# Core polarisation: rank conservation, limits and scaling

## A ring conserves rank

A field polarises closed shells, and their induced potential adds to the applied one. We take undamped linear response of nonrelativistic electrons in a spherical mean field, in atomic units. The applied operator $t$ has rank $J$, component $M$ and time dependence $e^{-i\omega\tau}$. Occupied orbitals are $a$, empty ones $n$, arbitrary ones $w,v$ or numerals. They have energies $\varepsilon$, half-integer $j$ and real radial functions $P$.

Write the Wigner–Eckart theorem as

$$\langle1|t^k_q|2\rangle=U^{kq}_{12}\langle1\|t\|2\rangle,\qquad U^{kq}_{12}=(-1)^{j_1-m_1}\begin{pmatrix}j_1&k&j_2\\-m_1&q&m_2\end{pmatrix}.$$

Expand the Coulomb interaction in multipoles and recouple its exchange term. The direct-minus-exchange matrix element is

$$\tilde V_{1,2,3,4}=\sum_{kq}(-1)^{k+q}U^{kq}_{13}U^{k,-q}_{24}Z_k(1,2,3,4),$$

$$Z_k(1,2,3,4)=X_k(1,2,3,4)+(2k+1)\sum_{k'}\begin{Bmatrix}j_1&j_3&k\\j_2&j_4&k'\end{Bmatrix}X_{k'}(1,2,4,3),$$

$$X_k(1,2,3,4)=(-1)^k\langle1\|C^k\|3\rangle\langle2\|C^k\|4\rangle R_k(1,2,3,4),$$

$$R_k(1,2,3,4)=\iint P_1(r)P_3(r)\frac{r_<^k}{r_>^{k+1}}P_2(r')P_4(r')\,dr\,dr',$$

with $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. Perturbing the occupied orbitals to first order by the total operator $T=t+\delta T$ gives

$$\delta T_{wv}=\sum_{an}\left[\frac{T_{an}\tilde V_{wnva}}{\varepsilon_a-\varepsilon_n-\omega}+\frac{\tilde V_{wavn}T_{na}}{\varepsilon_a-\varepsilon_n+\omega}\right].$$

Graphically, each $U$ is a vertex, and the lines $a$ and $n$ joining two vertices form a ring. When $j_a,j_n,J$ obey the triangle rule, 3j orthogonality gives

$$\sum_{m_am_n}U^{JM}_{an}U^{k,-q}_{na}=\frac{(-1)^{j_a-j_n+M}}{2J+1}\,\delta_{kJ}\delta_{qM}.$$

The ring thus selects $Z_J$, inside which exchange multipoles $k'\ne J$ survive. Cancelling $U^{JM}_{wv}$ leaves a sum over subshells:

$$\delta\langle w\|T\|v\rangle=\sum_{an}\frac{(-1)^{j_a-j_n+J}}{2J+1}\left[\frac{\langle a\|T\|n\rangle Z_J(wnva)}{\varepsilon_a-\varepsilon_n-\omega}+\frac{Z_J(wavn)\langle n\|T\|a\rangle}{\varepsilon_a-\varepsilon_n+\omega}\right].\tag{1}$$

Iterating from $T=t$ builds chains of rank-$J$ rings: the random-phase approximation in reduced form.

## A model core and its dimensions

Model Na⁺ and the silicon core Si⁴⁺ as free ten-electron ions of nuclear charge $Q$, with $t=rC^1$. Keep one excitation, from the 2p shell to a d orbital, without spin–orbit splitting. Assume

$$P_a\propto r^2e^{-\zeta r},\qquad P_n\propto r^3e^{-\zeta r},\qquad\zeta=(Q-\sigma)/2,$$

with an assumed screening constant $\sigma$ = 5. Take the energies as expectation values of $-\nabla^2/2-2\zeta/r$, namely $-\zeta^2/2$ and $-\zeta^2/6$. All numbers below belong to this model.

The orbital length $1/\zeta$ makes Coulomb integrals scale as $\zeta$. The gap, dipole strength and bare static polarisability are

$$\Delta=\frac{\zeta^2}{3},\qquad D=\sum_{an}|\langle n\|t\|a\rangle|^2=\frac{30}{\zeta^2},\qquad\alpha_0=\frac{2D}{3\Delta}=\frac{60}{\zeta^4}.$$

A spin-independent dipole field excites the single $^1P$ combination of the three $j$ channels. We can therefore set $\langle n\|T\|a\rangle=x\langle n\|t\|a\rangle$ and $\langle a\|T\|n\rangle=y\langle a\|t\|n\rangle$. Equation (1) becomes

$$x=1-\frac{Ax}{\Delta-\omega}-\frac{By}{\Delta+\omega},\qquad y=1-\frac{Bx}{\Delta-\omega}-\frac{Ay}{\Delta+\omega},\tag{2}$$

$$A=\tfrac43G_1-F_0-\tfrac15F_2,\qquad B=\tfrac43G_1-\tfrac1{15}G_1-\tfrac9{35}G_3.$$

Here $F_k=R_k(nana)$ and $G_k=R_k(nnaa)$. The terms $\tfrac43G_1$ are direct, the rest exchange. Integration gives $(F_0,F_2,G_1,G_3)/\zeta$ = (0.294, 0.136, 0.172, 0.100).

Three dimensionless groups remain:

$$\nu=\frac{\omega}{\Delta},\qquad g_\pm=\frac{A\pm B}{\Delta}=\pm\frac{\zeta_\pm}{\zeta},$$

with $\zeta_+$ = 0.301 and $\zeta_-$ = 0.851. Solving (2) gives the polarisability

$$\alpha(\omega)=\frac D3\left[\frac{x}{\Delta-\omega}+\frac{y}{\Delta+\omega}\right]=\frac{\alpha_0(1+g_-)}{(1+g_+)(1+g_-)-\nu^2}.$$

## Frequency limits

This is a single resonance, $\alpha=\alpha(0)/(1-\omega^2/\Omega^2)$, with

$$\alpha(0)=\frac{\alpha_0}{1+g_+},\qquad\Omega=\frac\zeta3\sqrt{(\zeta+\zeta_+)(\zeta-\zeta_-)}.$$

- For $\omega\ll\Omega$: $\alpha=\alpha(0)(1+\omega^2/\Omega^2+\dots)$.
- For $\omega\gg\Omega$: $\alpha=-(f/\omega^2)(1+\Omega^2/\omega^2+\dots)$, with oscillator strength $f=\alpha(0)\Omega^2=\tfrac{20}3(1+g_-)$.

The leading terms cross in magnitude at $\omega=\Omega$. Thus $g_+$ corrects the static response and $g_-$ the high-frequency tail.

## Charge limits

Large $\zeta$ means weak coupling:

$$\alpha(0)=\frac{60}{\zeta^4}\left(1-\frac{\zeta_+}{\zeta}+\dots\right),\qquad\Omega=\frac{\zeta^2}{3}\left(1-\frac{\zeta_--\zeta_+}{2\zeta}+\dots\right).$$

At fixed $\nu\ne\pm1$, each added ring costs one power of $1/\zeta$.

Lowering the charge softens the resonance. For small positive $\eta=\zeta-\zeta_-$,

$$\Omega=\frac{\zeta_-}{3}\sqrt{(\zeta_++\zeta_-)\eta}\left[1+\frac{\eta}{\zeta_-}+\frac{\eta}{2(\zeta_++\zeta_-)}+\dots\right].$$

Below $\zeta_-$, that is below $Q$ = 6.70, $\Omega$ is imaginary and the dipole mode is unstable. The crossover to strong screening, $g_+=1$ at $\zeta=\zeta_+$, lies inside that range. A stable dipole mode therefore has $\alpha(0)/\alpha_0$ above 0.739.

As the nuclear charge $Q$ falls at fixed $\sigma$ = 5, the ratio $\Omega/\Delta$ drops, as the plot of its real part and of the two expansions shows. Model Si⁴⁺ and Na⁺, at $\Omega/\Delta$ = 0.930 and 0.888, lie close to the large-$\zeta$ curve. That curve misses the square-root collapse at $Q$ = 6.70, which the small-$\eta$ expansion captures.

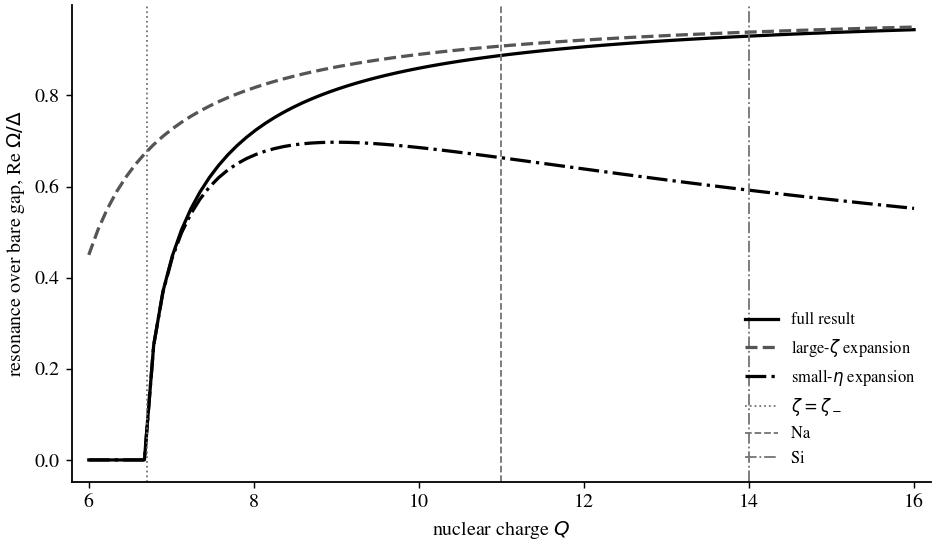

## Where iteration converges

At $\omega=0$, iteration gives $x=y=1-g_++g_+^2-\dots$, which converges for $g_+<1$. At general frequency the iteration matrix of (2) has eigenvalues $\lambda$ obeying

$$(\lambda+g_+)(\lambda+g_-)=\nu^2\lambda^2.$$

Both model ions satisfy $g_+g_-<0$ and $-(g_++g_-)>2|g_+g_-|$. Jury's stability criterion then gives $|\lambda|<1$ for both roots outside the window

$$(1+g_+)(1+g_-)\le\nu^2\le(1-g_+)(1-g_-).$$

Its lower edge ($\lambda=1$) is the resonance, and its upper edge has $\lambda=-1$. At large $\zeta$ its width in $\nu$ approaches $(\zeta_--\zeta_+)/\zeta$. Inside it, solve (2) directly.

## Numbers

Polarisabilities are in units of $4\pi\varepsilon_0a_0^3$, with $a_0$ the Bohr radius.

| Quantity | Model Na⁺ | Model Si⁴⁺ |
|---|---|---|
| $Q$ | 11 | 14 |
| $\zeta$ | 3 | 4.50 |
| $g_+$ | 0.100 | 0.0668 |
| $g_-$ | −0.284 | −0.189 |
| $\alpha_0$ | 0.741 | 0.146 |
| $\alpha(0)$ | 0.673 | 0.137 |
| $f$ | 4.78 | 5.41 |
| Gap $\Delta$ (eV) | 81.6 | 184 |
| Resonance $\Omega$ (eV) | 72.5 | 171 |
| Upper window edge (eV) | 87.7 | 193 |
| Rise above $\alpha(0)$ at 193 nm (%) | 0.792 | 0.142 |

From Na⁺ to Si⁴⁺, $\alpha(0)$ falls by a factor of 4.91, against 5.06 from the $\zeta^{-4}$ law. Dropping exchange for Na⁺ would give $g_+=8G_1/(3\Delta)$ = 0.458 and $\alpha(0)$ = 0.508. Exchange therefore cancels more than half of the direct static coupling in this model.